# Why a perfect contact still has resistance

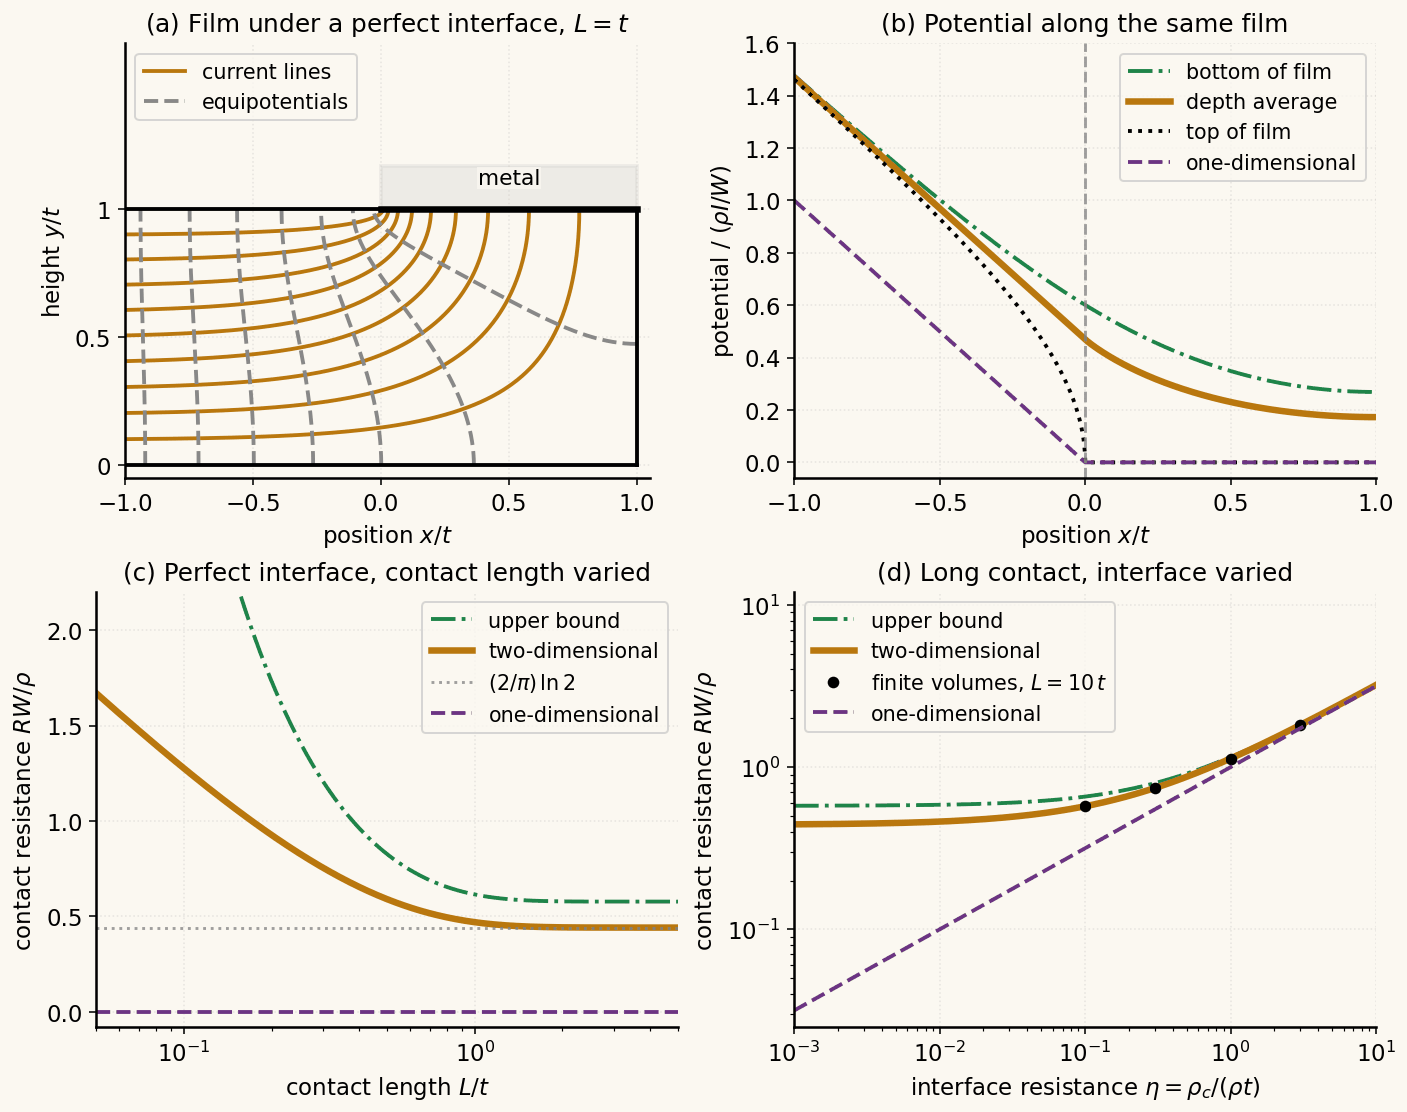

A uniform, ohmic film of resistivity $\rho$, thickness $t$ and width $W$ carries a current $I$ into a metal lying on top of it. In panels (a) to (c) the interface itself has no resistance, and the metal is at zero potential throughout. The contact resistance $R$ is what remains after subtracting the film up to the contact edge. The potentials solve Laplace's equation in the film's cross-section.

## The price of turning

In panel (a) the current arrives horizontally but must leave vertically. Ohm's law demands a vertical field for this, so the film beneath the metal cannot all be at zero potential. Panel (b) shows the difference that drives the current upward: to the right of $x=0$, compare the green curve with the black dotted one.

To find the cost, follow the orange curve to the contact edge and read its height there. That number is $RW/\rho$. Since a film of length $\ell$ has resistance $\rho\ell/(Wt)$, it is also the length of extra film, in units of $t$, that would cost as much as the turn. The one-dimensional model (purple) gives each position a single potential for the whole depth. It therefore has no vertical field, and no cost.

## Why it survives in a long contact

The nine current lines in (a) divide the current into ten equal parts. Count the lines that reach the metal before $x/t=0.5$: the front half of the contact does most of the work. Metal added at the far end would receive little current, and in panel (c) the orange curve accordingly levels off beyond $L\approx t$, where $L$ is the contact length.

The plateau is $R=(2/\pi)\ln 2\;\rho/W$, and $t$ has dropped out. The turn occupies a region about $t$ long and $t$ deep, and such a square of film has resistance

$$\frac{\rho\,t}{W\,t}=\frac{\rho}{W},$$

whatever its size. At fixed resistivity, a thinner film shortens the turn but narrows the path equally.